# Appendix. Planarity relations and the quartic defect

## A.1 Premises and conventions

Greek indices run over the principal axes $a,b,c$ of the equilibrium inertia tensor, whose moments are $I_a,I_b,I_c$. Rotational Hamiltonians and their coefficients are expressed as frequencies (energy divided by $h$). The equilibrium rotational constants are

$$A=\frac{\hbar^2}{2hI_a},\qquad B=\frac{\hbar^2}{2hI_b},\qquad C=\frac{\hbar^2}{2hI_c}. \tag{A1}$$

The molecule-fixed components $J_\alpha$ of the angular momentum are in units of $\hbar$ and obey $[J_a,J_b]=-iJ_c$ and its cyclic permutations. Braces denote the anticommutator, $\{X,Y\}=XY+YX$.

The starting point is Watson's rotation–vibration Hamiltonian for a nonlinear molecule in the Eckart frame, here in energy units:

$$H_{\rm rv}=\tfrac12\sum_{\alpha\beta}(\hbar J_\alpha-\pi_\alpha)\,\mu_{\alpha\beta}\,(\hbar J_\beta-\pi_\beta)+\tfrac12\sum_kP_k^2+V-\frac{\hbar^2}{8}\sum_\alpha\mu_{\alpha\alpha}. \tag{A2}$$

The $P_k$ are conjugate to the mass-weighted normal coordinates $Q_k$, the $\pi_\alpha$ are the components of the vibrational angular momentum, and $V$ is the potential energy. The matrix $\mu$ is the inverse of a tensor that differs from the instantaneous inertia tensor $I_{\alpha\beta}$ by terms quadratic in the $Q_k$.

Four premises are used.

1. The nuclei move on one nondegenerate Born–Oppenheimer surface, without spin interactions or external fields.
2. The equilibrium configuration is nonlinear and lies in the $ab$ plane, with $I_a<I_b$.
3. The potential is harmonic, with angular frequencies $\omega_k>0$, and $\mu$ is expanded to first order in the $Q_k$. The $\pi_\alpha$ and the last term of (A2) are dropped. The remaining coupling of rotation to vibration is treated in second order, with rotational energy differences omitted beside $\hbar\omega_k$ in the denominators.
4. The resulting quartic terms are treated in first order. Their matrix elements are taken to be small compared with the separations of the rigid-rotor levels that they connect, and products of two quartic coefficients are dropped.

Constants obtained under these premises are called equilibrium constants.

## A.2 The quartic distortion tensor

Define the inertia derivatives at equilibrium,

$$I^{(k)}_{\alpha\beta}=\left(\frac{\partial I_{\alpha\beta}}{\partial Q_k}\right)_{\rm e}=I^{(k)}_{\beta\alpha}.$$

The differential of the inverse of a matrix $M$ is $-M^{-1}(\mathrm dM)M^{-1}$, and the equilibrium inertia tensor is diagonal. To first order, therefore,

$$\mu_{\alpha\beta}=\frac{\delta_{\alpha\beta}}{I_\alpha}-\sum_k\frac{I^{(k)}_{\alpha\beta}}{I_\alpha I_\beta}\,Q_k .$$

Under premise 3, (A2) becomes

$$H_{\rm rv}=hH_{\rm rot}+\sum_k\left(\tfrac12P_k^2+\tfrac12\omega_k^2Q_k^2+Q_kR_k\right),$$

where

$$H_{\rm rot}=AJ_a^2+BJ_b^2+CJ_c^2,\qquad R_k=-\frac{\hbar^2}{2}\sum_{\alpha\beta}\frac{I^{(k)}_{\alpha\beta}}{I_\alpha I_\beta}J_\alpha J_\beta . \tag{A3}$$

The coupling $Q_kR_k$ has zero mean in the vibrational ground state. It connects that state to the state with one quantum in mode $k$, with $|\langle1|Q_k|0\rangle|^2=\hbar/2\omega_k$ and energy denominator $-\hbar\omega_k$. A second-order path that returns to the ground state must use the same mode twice, so the modes contribute additively:

$$hH_4=-\sum_k\frac{R_k^2}{2\omega_k^2}.$$

Inserting (A3) gives

$$H_4=\tfrac14\sum_{\alpha\beta\gamma\delta}\tau_{\alpha\beta\gamma\delta}J_\alpha J_\beta J_\gamma J_\delta,\qquad 
\tau_{\alpha\beta\gamma\delta}=-\frac{\hbar^4}{2hI_\alpha I_\beta I_\gamma I_\delta}\sum_k\frac{I^{(k)}_{\alpha\beta}I^{(k)}_{\gamma\delta}}{\omega_k^2}. \tag{A4}$$

The tensor $\tau$ is unchanged by exchanging the indices within either pair or by exchanging the two pairs. By (A4), a linear relation among the inertia derivatives that holds for every mode passes to $\tau$, whatever the frequencies are.

## A.3 Inertia derivatives of a planar molecule

Let nucleus $i$ have mass $m_i$ and coordinates $(a_i,b_i,c_i)$ measured from the centre of mass. Its position is the sum of the equilibrium position $\mathbf r_i^{\rm e}=(a_i^{\rm e},b_i^{\rm e},0)$ and a displacement $\mathbf d_i$, so that $c_i=d_{ic}$. The diagonal elements of the inertia tensor are

$$I_{aa}=\sum_im_i(b_i^2+c_i^2),\quad I_{bb}=\sum_im_i(a_i^2+c_i^2),\quad I_{cc}=\sum_im_i(a_i^2+b_i^2).$$

They satisfy

$$I_{cc}-I_{aa}-I_{bb}=-2\sum_im_id_{ic}^2 .$$

The right side is of second order in the displacements, so its value and its first derivatives vanish at equilibrium. The value gives

$$I_c=I_a+I_b,\qquad \frac1C=\frac1A+\frac1B, \tag{A5}$$

and hence $A>B>C$. The first derivatives give, for every mode,

$$I^{(k)}_{cc}=I^{(k)}_{aa}+I^{(k)}_{bb}. \tag{A6}$$

To first order in the displacements, the two products of inertia that involve the normal to the plane are

$$I_{ac}=-\sum_im_ia_i^{\rm e}d_{ic},\qquad I_{bc}=-\sum_im_ib_i^{\rm e}d_{ic}.$$

Every vibrational displacement obeys the rotational Eckart condition $\sum_im_i\,\mathbf r_i^{\rm e}\times\mathbf d_i=0$. Because $c_i^{\rm e}=0$, the $a$ and $b$ components of this condition read

$$\sum_im_ib_i^{\rm e}d_{ic}=0,\qquad -\sum_im_ia_i^{\rm e}d_{ic}=0 .$$

These are the sums that appear in the products of inertia, so

$$I^{(k)}_{ac}=I^{(k)}_{bc}=0. \tag{A7}$$

No restriction was placed on the direction of the displacements. Equations (A6) and (A7) thus hold for in-plane and out-of-plane modes alike, for any number of atoms.

## A.4 The Dowling relations

By (A4) and (A7), every component of $\tau$ with $ac$ or $bc$ as one of its two index pairs vanishes. In particular,

$$\tau_{acac}=\tau_{bcbc}=0. \tag{A8}$$

Next fix the first pair $\alpha\beta$. According to (A4), the product $I_\gamma^2\,\tau_{\alpha\beta\gamma\gamma}$ is a linear combination of the $I^{(k)}_{\gamma\gamma}$ with coefficients independent of $\gamma$. Equation (A6) then gives

$$I_c^2\,\tau_{\alpha\beta cc}=I_a^2\,\tau_{\alpha\beta aa}+I_b^2\,\tau_{\alpha\beta bb},$$

or, with (A1),

$$\frac{\tau_{\alpha\beta cc}}{C^2}=\frac{\tau_{\alpha\beta aa}}{A^2}+\frac{\tau_{\alpha\beta bb}}{B^2}. \tag{A9}$$

The choices $\alpha\beta=aa$ and $\alpha\beta=bb$ yield

$$\tau_{aacc}=C^2\left(\frac{\tau_{aaaa}}{A^2}+\frac{\tau_{aabb}}{B^2}\right),\qquad 
\tau_{bbcc}=C^2\left(\frac{\tau_{aabb}}{A^2}+\frac{\tau_{bbbb}}{B^2}\right). \tag{A10}$$

The choice $\alpha\beta=cc$, followed by substitution of (A10), yields

$$\tau_{cccc}=C^2\left(\frac{\tau_{aacc}}{A^2}+\frac{\tau_{bbcc}}{B^2}\right)
=C^4\left(\frac{\tau_{aaaa}}{A^4}+\frac{2\tau_{aabb}}{A^2B^2}+\frac{\tau_{bbbb}}{B^4}\right). \tag{A11}$$

Equations (A8), (A10) and (A11) are the Dowling planarity relations. They are five conditions on the nine components of the types $\tau_{\alpha\alpha\alpha\alpha}$, $\tau_{\alpha\alpha\beta\beta}$ and $\tau_{\alpha\beta\alpha\beta}$. All nine follow from the four components $\tau_{aaaa}$, $\tau_{bbbb}$, $\tau_{aabb}$ and $\tau_{abab}$.

## A.5 A Hamiltonian with six quartic coefficients

Besides these nine, (A7) permits the components $\tau_{aaab}$, $\tau_{bbab}$ and $\tau_{ccab}$. The operators that they multiply change sign under a rotation by $\pi$ about $a$, which reverses $J_b$ and $J_c$. This rotation leaves $H_{\rm rot}$ invariant, so the rigid-rotor eigenstates can be chosen even or odd under it. The three terms then have zero diagonal elements and drop out under premise 4. What remains is

$$H_4=\tfrac14\sum_\alpha\tau_{\alpha\alpha\alpha\alpha}J_\alpha^4+\tfrac14\sum_{\alpha<\beta}\tau_{\alpha\alpha\beta\beta}\{J_\alpha^2,J_\beta^2\}+\tfrac14\tau_{abab}\{J_a,J_b\}^2 .$$

The last operator can be reordered with the identity

$$XYX=\tfrac12\{X^2,Y\}-\tfrac12[X,[X,Y]] \tag{A12}$$

and the double commutator

$$[J_a,[J_a,J_b^2]]=-i\,[J_a,\{J_b,J_c\}]=2(J_b^2-J_c^2). \tag{A13}$$

The equality of the outer members of (A13) holds for any permutation of the axes. Together these equations give $J_aJ_b^2J_a=\tfrac12\{J_a^2,J_b^2\}-J_b^2+J_c^2$, and the same with $a$ and $b$ exchanged. Hence

$$\begin{aligned}\{J_a,J_b\}^2&=[J_a,J_b]^2+2\left(J_aJ_b^2J_a+J_bJ_a^2J_b\right)\\&=2\{J_a^2,J_b^2\}-2J_a^2-2J_b^2+3J_c^2 .\end{aligned}$$

The effective rotational Hamiltonian $H=H_{\rm rot}+H_4$ takes the form

$$H=A'J_a^2+B'J_b^2+C'J_c^2+\sum_{\alpha\beta}T_{\alpha\beta}J_\alpha^2J_\beta^2, \tag{A14}$$

with $A'=A-\tfrac12\tau_{abab}$, $B'=B-\tfrac12\tau_{abab}$ and $C'=C+\tfrac34\tau_{abab}$. The sum runs over all nine ordered pairs, and the symmetric coefficients are

$$T_{\alpha\alpha}=\tfrac14\tau_{\alpha\alpha\alpha\alpha},\quad T_{ab}=\tfrac14(\tau_{aabb}+2\tau_{abab}),\quad T_{ac}=\tfrac14\tau_{aacc},\quad T_{bc}=\tfrac14\tau_{bbcc}. \tag{A15}$$

The last two expressions contain a single component each because of (A8). The first equality in (A11) therefore becomes

$$\frac{T_{cc}}{C^2}=\frac{T_{ac}}{A^2}+\frac{T_{bc}}{B^2}. \tag{A16}$$

## A.6 Invariant combinations

A unitary transformation changes the coefficients of (A14) without changing its eigenvalues. Consider

$$\tilde H=e^{isW}He^{-isW},\qquad W=J_aJ_bJ_c+J_cJ_bJ_a ,$$

where the real parameter $s$ is counted as being of first order in the quartic coefficients. Under premise 4,

$$\tilde H=H+is\,[W,H_{\rm rot}].$$

The operator $W$ is Hermitian. It is also unchanged by a cyclic permutation of the axes, since

$$W-(J_bJ_cJ_a+J_aJ_cJ_b)=J_a[J_b,J_c]+[J_c,J_b]J_a=0 .$$

Write it as $W=J_bJ_aJ_c+J_cJ_aJ_b$, and put $N=J_b^2-J_c^2$. The commutation rules and (A12) give

$$i[W,J_a]=2\left(J_bJ_aJ_b-J_cJ_aJ_c\right)=\{J_a,N\},$$

because the double commutators $[J_b,[J_b,J_a]]$ and $[J_c,[J_c,J_a]]$ both equal $J_a$ and cancel. Equation (A13) gives $[J_a,[J_a,N]]=4N$, so a second use of (A12) leads to

$$i[W,J_a^2]=\{J_a,\{J_a,N\}\}=2\{J_a^2,J_b^2-J_c^2\}-4(J_b^2-J_c^2).$$

Multiply this equation by $A$ and add its two cyclic permutations, multiplied by $B$ and $C$. The result shows that $\tilde H$ again has the form (A14), with $\tilde T_{\alpha\alpha}=T_{\alpha\alpha}$ and

$$\begin{aligned}
\tilde T_{bc}&=T_{bc}+2s(B-C), &\qquad \tilde A&=A'+4s(B-C),\\
\tilde T_{ac}&=T_{ac}+2s(C-A), & \tilde B&=B'+4s(C-A),\\
\tilde T_{ab}&=T_{ab}+2s(A-B), & \tilde C&=C'+4s(A-B).
\end{aligned} \tag{A17}$$

The energy levels thus cannot fix the three off-diagonal coefficients separately. Define the combinations

$$T_1=T_{bc}+T_{ac}+T_{ab},\qquad T_2=AT_{bc}+BT_{ac}+CT_{ab}. \tag{A18}$$

Both are independent of $s$, because

$$(B-C)+(C-A)+(A-B)=0,\qquad A(B-C)+B(C-A)+C(A-B)=0 .$$

The six quartic coefficients therefore supply five invariants: $T_{aa}$, $T_{bb}$, $T_{cc}$, $T_1$ and $T_2$. Replacing $A,B,C$ by $\tilde A,\tilde B,\tilde C$ in $T_2$ changes it by products of two quartic coefficients, which premise 4 drops.

## A.7 The planarity condition on the invariants

The component $\tau_{abab}$ is unconstrained by the Dowling relations and enters the quartic part of (A14) through $T_{ab}$. It is eliminated by forming

$$T_2-CT_1=(A-C)\,T_{bc}+(B-C)\,T_{ac}.$$

By (A5), $C=AB/(A+B)$, so that

$$A-C=\frac{A^2}{A+B},\qquad B-C=\frac{B^2}{A+B}.$$

Substituting these differences and using (A16) gives

$$T_2-CT_1=\frac{A^2B^2}{A+B}\left(\frac{T_{bc}}{B^2}+\frac{T_{ac}}{A^2}\right)=\frac{A^2B^2}{(A+B)\,C^2}\,T_{cc}=(A+B)\,T_{cc}.$$

The equilibrium constants of a planar molecule therefore obey

$$\boxed{T_2-CT_1-(A+B)\,T_{cc}=0.} \tag{A19}$$

Each quartic quantity in (A19) is an invariant, so the relation holds for every choice of $s$ allowed by premise 4.

For given rotational constants, the invariants determine the four independent components of $\tau$ in succession. The values of $T_{aa}$ and $T_{bb}$ fix $\tau_{aaaa}$ and $\tau_{bbbb}$, then $T_{cc}$ fixes $\tau_{aabb}$ through (A11), and finally $T_1$ fixes $\tau_{abab}$. The linear map from the four components to the five invariants thus has rank four. It follows that, up to a factor, (A19) is the one linear condition that the Dowling relations impose on the invariants.

## A.8 The A reduction in the $\mathrm I^r$ representation

The $\mathrm I^r$ representation identifies $(x,y,z)$ with $(b,c,a)$. With $\mathbf J^2=J_a^2+J_b^2+J_c^2$, Watson's A-reduced Hamiltonian is defined as

$$\begin{aligned}\tilde H={}&\tilde AJ_a^2+\tilde BJ_b^2+\tilde CJ_c^2-\Delta_J(\mathbf J^2)^2-\Delta_{JK}\mathbf J^2J_a^2-\Delta_KJ_a^4\\&-2\delta_J\mathbf J^2(J_b^2-J_c^2)-\delta_K\{J_a^2,J_b^2-J_c^2\}.\end{aligned} \tag{A20}$$

Since $\mathbf J^2$ commutes with each component, a product containing it can be written as half an anticommutator. Expanding then brings (A20) into the form (A14) without further reordering, and comparison of coefficients gives

$$\begin{aligned}
\tilde T_{aa}&=-\Delta_J-\Delta_{JK}-\Delta_K, &\quad \tilde T_{bc}&=-\Delta_J,\\
\tilde T_{bb}&=-\Delta_J-2\delta_J, & \tilde T_{ac}&=-\Delta_J-\tfrac12\Delta_{JK}+\delta_J+\delta_K,\\
\tilde T_{cc}&=-\Delta_J+2\delta_J, & \tilde T_{ab}&=-\Delta_J-\tfrac12\Delta_{JK}-\delta_J-\delta_K .
\end{aligned} \tag{A21}$$

These six expressions in five constants satisfy the constraint $\tilde T_{bb}+\tilde T_{cc}=2\tilde T_{bc}$. By (A17), the constraint is met by choosing

$$s=\frac{(T_{bb}-T_{bc})+(T_{cc}-T_{bc})}{4(B-C)} .$$

The denominator is nonzero by (A5), and this $s$ is taken to be small, as Section A.6 requires. Inserting (A21) in (A18) gives

$$\begin{aligned}T_1&=-3\Delta_J-\Delta_{JK},\\ T_2&=-(A+B+C)\Delta_J-\tfrac12(B+C)\Delta_{JK}+(B-C)(\delta_J+\delta_K).\end{aligned} \tag{A22}$$

The five reduced constants follow from the invariants by solving (A21) and (A22) in sequence:

$$\begin{gathered}
\Delta_J=-\tfrac12(T_{bb}+T_{cc}),\qquad \delta_J=-\tfrac14(T_{bb}-T_{cc}),\\
\Delta_{JK}=-T_1-3\Delta_J,\qquad \Delta_K=-T_{aa}-\Delta_J-\Delta_{JK},\\
\delta_K=\frac{T_2+(A+B+C)\Delta_J+\tfrac12(B+C)\Delta_{JK}}{B-C}-\delta_J .
\end{gathered} \tag{A23}$$

Now substitute (A22) and $T_{cc}=-\Delta_J+2\delta_J$ in the left side of (A19). The coefficients of the reduced constants are:

- for $\Delta_J$: $-(A+B+C)+3C+(A+B)=2C$;
- for $\Delta_{JK}$: $-\tfrac12(B+C)+C=-\tfrac12(B-C)$;
- for $\delta_J$: $(B-C)-2(A+B)=-(2{A}+B+C)$;
- for $\delta_K$: $B-C$.

Define the **quartic defect** of any set of constants as $\mathcal D=2[T_2-CT_1-(A+B)T_{cc}]$, a quantity with the dimension of a frequency squared. The coefficients just found, which were obtained without (A5), give

$$\mathcal D=4C\Delta_J-(B-C)\Delta_{JK}-2(2{A}+B+C)\delta_J+2(B-C)\delta_K . \tag{A24}$$

Under premises 1–4, (A19) is therefore equivalent to

$$\boxed{4C\Delta_J-(B-C)\Delta_{JK}-2(2{A}+B+C)\delta_J+2(B-C)\delta_K=0.} \tag{A25}$$

The constant $\Delta_K$ is absent because it enters (A21) through $\tilde T_{aa}$ alone.

## A.9 The defect of a ground state

Let the ground state be described by a Hamiltonian of the form (A20) whose constants $A_0,B_0,C_0,\Delta_J^0,\dots,\delta_K^0$ are allowed to differ from the equilibrium constants. Its defect $\mathcal D_0$ is (A24) evaluated with these constants.

Expression (A24) is linear in the rotational constants at fixed quartic constants, and linear in the quartic constants at fixed rotational constants. Start from the equilibrium set, for which it vanishes, and change first the rotational and then the quartic constants. The two steps give $\mathcal D_0=\mathcal D_{\rm r}+\mathcal D_{\rm q}$, with

$$\begin{aligned}\mathcal D_{\rm r}={}&-4\delta_J(A_0-A)+(2\delta_K-2\delta_J-\Delta_{JK})(B_0-B)\\&+(4\Delta_J+\Delta_{JK}-2\delta_J-2\delta_K)(C_0-C),\end{aligned} \tag{A26}$$

$$\begin{aligned}\mathcal D_{\rm q}={}&4C_0(\Delta_J^0-\Delta_J)-(B_0-C_0)(\Delta_{JK}^0-\Delta_{JK})\\&-2(2{A}_0+B_0+C_0)(\delta_J^0-\delta_J)+2(B_0-C_0)(\delta_K^0-\delta_K).\end{aligned} \tag{A27}$$

For a planar equilibrium configuration, $\mathcal D_0$ thus measures one combination of the departures from the equilibrium constants. A nonzero value shows that premises 1–4 do not all hold for the constants used, but it does not single out planarity as the premise that fails.

## A.10 Numerical illustration: an SO₂-like model

Take a symmetric bent molecule XY₂ with masses $m_X$ = 32 amu and $m_Y$ = 16 amu, corresponding to the mass numbers of sulfur and oxygen in SO₂. The assumed bond length is $r$ = 1.43 Å and the assumed bond angle is $\theta=2\varphi$ = 120°. The potential is

$$V=\tfrac12f_r(S_1^2+S_3^2)+\tfrac12f_\theta S_2^2,\qquad S_{1,3}=\frac{\Delta r_1\pm\Delta r_2}{\sqrt2},\qquad S_2=r\,\Delta\theta,$$

with assumed force constants $f_r$ = 1000 N/m and $f_\theta$ = 80 N/m. All the numbers below belong to this model.

**Geometry.** Put $\rho=m_X/(m_X+2m_Y)$. The Y atoms lie at $(a,b)=(\pm r\sin\varphi,\,-\rho r\cos\varphi)$ and the X atom at $(0,\,(1-\rho)r\cos\varphi)$, so that

$$I_a=2m_Y\rho\,r^2\cos^2\varphi,\qquad I_b=2m_Yr^2\sin^2\varphi .$$

Equations (A1) and (A5) give $A$ = 61785 MHz, $B$ = 10298 MHz and $C$ = 8826 MHz.

**Inertia derivatives.** The coordinates $S_1$ and $S_2$ preserve the symmetry and leave $I_{ab}=0$. Differentiating the moments, with $\Delta r=S_1/\sqrt2$ and $\Delta\varphi=S_2/2r$, gives

$$\frac{\partial I_{aa}}{\partial S_1}=\frac{\sqrt2I_a}{r},\quad \frac{\partial I_{bb}}{\partial S_1}=\frac{\sqrt2I_b}{r},\quad \frac{\partial I_{aa}}{\partial S_2}=-\frac{I_a\tan\varphi}{r},\quad \frac{\partial I_{bb}}{\partial S_2}=\frac{I_b\cot\varphi}{r}.$$

For $S_3$, displace the Y atoms by $(u,\pm w)$ and the X atom by $(-2m_Yu/m_X,\,0)$. This keeps the centre of mass fixed and leaves the diagonal moments unchanged to first order. The $c$ component of the Eckart condition requires $w=-u\cot\varphi$. Projecting the displacements on the bonds and evaluating $I_{ab}=-\sum_im_ia_ib_i$ to first order gives

$$S_3=\frac{\sqrt{2}(\sin^2\varphi+\rho\cos^2\varphi)u}{\rho\sin\varphi},\qquad I_{ab}=4m_Yru\cos\varphi,$$

and hence

$$\frac{\partial I_{ab}}{\partial S_3}=\frac{\sqrt{2}I_aI_b}{I_c\,r\sin\varphi\cos\varphi}.$$

**Distortion constants.** Write $S=LQ$ and $F=\mathrm{diag}(f_r,f_\theta,f_r)$. The normal coordinates satisfy $L^{\mathsf T}FL=\mathrm{diag}(\omega_k^2)$, so $L\,\mathrm{diag}(\omega_k^{-2})L^{\mathsf T}=F^{-1}$. By the chain rule, the sum over modes in (A4) is

$$\sum_k\frac{I^{(k)}_{\alpha\beta}I^{(k)}_{\gamma\delta}}{\omega_k^2}=\sum_{j=1}^3\frac1{F_{jj}}\frac{\partial I_{\alpha\beta}}{\partial S_j}\frac{\partial I_{\gamma\delta}}{\partial S_j}.$$

The four independent components are then

$$\begin{aligned}
\tau_{aaaa}&=-\frac{2hA^2}{r^2}\left(\frac{2}{f_r}+\frac{\tan^2\varphi}{f_\theta}\right), &\quad \tau_{aabb}&=-\frac{2hAB}{r^2}\left(\frac{2}{f_r}-\frac{1}{f_\theta}\right),\\
\tau_{bbbb}&=-\frac{2hB^2}{r^2}\left(\frac{2}{f_r}+\frac{\cot^2\varphi}{f_\theta}\right), & \tau_{abab}&=-\frac{4hC^2}{r^2f_r\sin^2\varphi\cos^2\varphi}.
\end{aligned}$$

Equations (A10) and (A11) supply the other three nonzero components. Equations (A15), (A18) and (A23) then give the reduced constants, which correspond to $s$ = −4.99 × 10⁻⁷.

| Component | Value (kHz) | Reduced constant | Value (kHz) |
|---|---|---|---|
| $\tau_{aaaa}$ | −9772 | $\Delta_J$ | 7.042 |
| $\tau_{bbbb}$ | −42.38 | $\Delta_{JK}$ | −126.5 |
| $\tau_{aabb}$ | 432.9 | $\Delta_K$ | 2562 |
| $\tau_{abab}$ | −53.85 | $\delta_J$ | 1.776 |
| $\tau_{aacc}$ | 118.6 | $\delta_K$ | 24.50 |
| $\tau_{bbcc}$ | −22.30 | | |
| $\tau_{cccc}$ | −13.96 | | |

The four terms of the defect (A24) are as follows.

| Term | Value (MHz²) |
|---|---|
| $4C\Delta_J$ | 248.64 |
| $-(B-C)\Delta_{JK}$ | 186.12 |
| $-2(2{A}+B+C)\delta_J$ | -506.85 |
| $2(B-C)\delta_K$ | 72.09 |

The three positive terms add to 506.85 MHz² and cancel the negative one, as (A25) requires.

The sum of the three positive terms mirrors the negative $\delta_J$ term at every bond angle, so $\mathcal D$ remains zero although the individual terms shrink severalfold as the molecule opens. The plot shows the terms of (A24) against $\theta$, with the masses, $r$ = 1.43 Å, $f_r$ = 1000 N/m and $f_\theta$ = 80 N/m held fixed. The vertical line marks the tabulated case, $\theta$ = 120°.

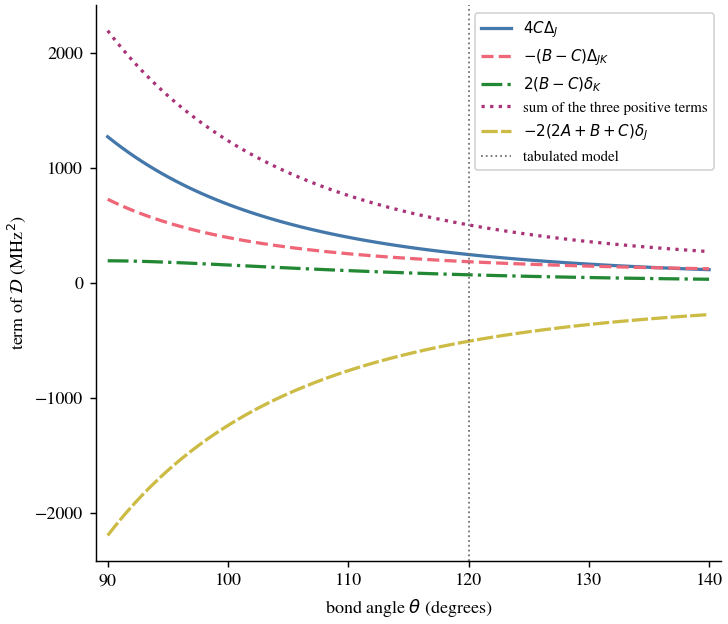

**Ground-state defect.** Specify a model ground state by two assumed departures from equilibrium, with all other constants unchanged. The first is an inertial defect $\Delta_I$ = 0.1 amu Å², assigned to the moment about $c$, so that $C_0=\hbar^2/[2{h}(I_c+\Delta_I)]$. The second is an increase of $\delta_J$ by 1 %.

The first departure gives $C_0-C$ = −15.4 MHz and, by (A26), $\mathcal D_{\rm r}$ = 2.32 MHz². The second gives, by (A27), $\mathcal D_{\rm q}$ = −5.07 MHz². The ground-state defect of the model is their sum, $\mathcal D_0$ = −2.75 MHz², whose magnitude is 0.54 % of that of the largest term in the table.

The two contributions have opposite signs, and they would cancel if $\delta_J$ increased by 0.46 % instead. A vanishing quartic defect is therefore a necessary condition, but not a sufficient one, for a set of constants to be the equilibrium constants of a planar molecule.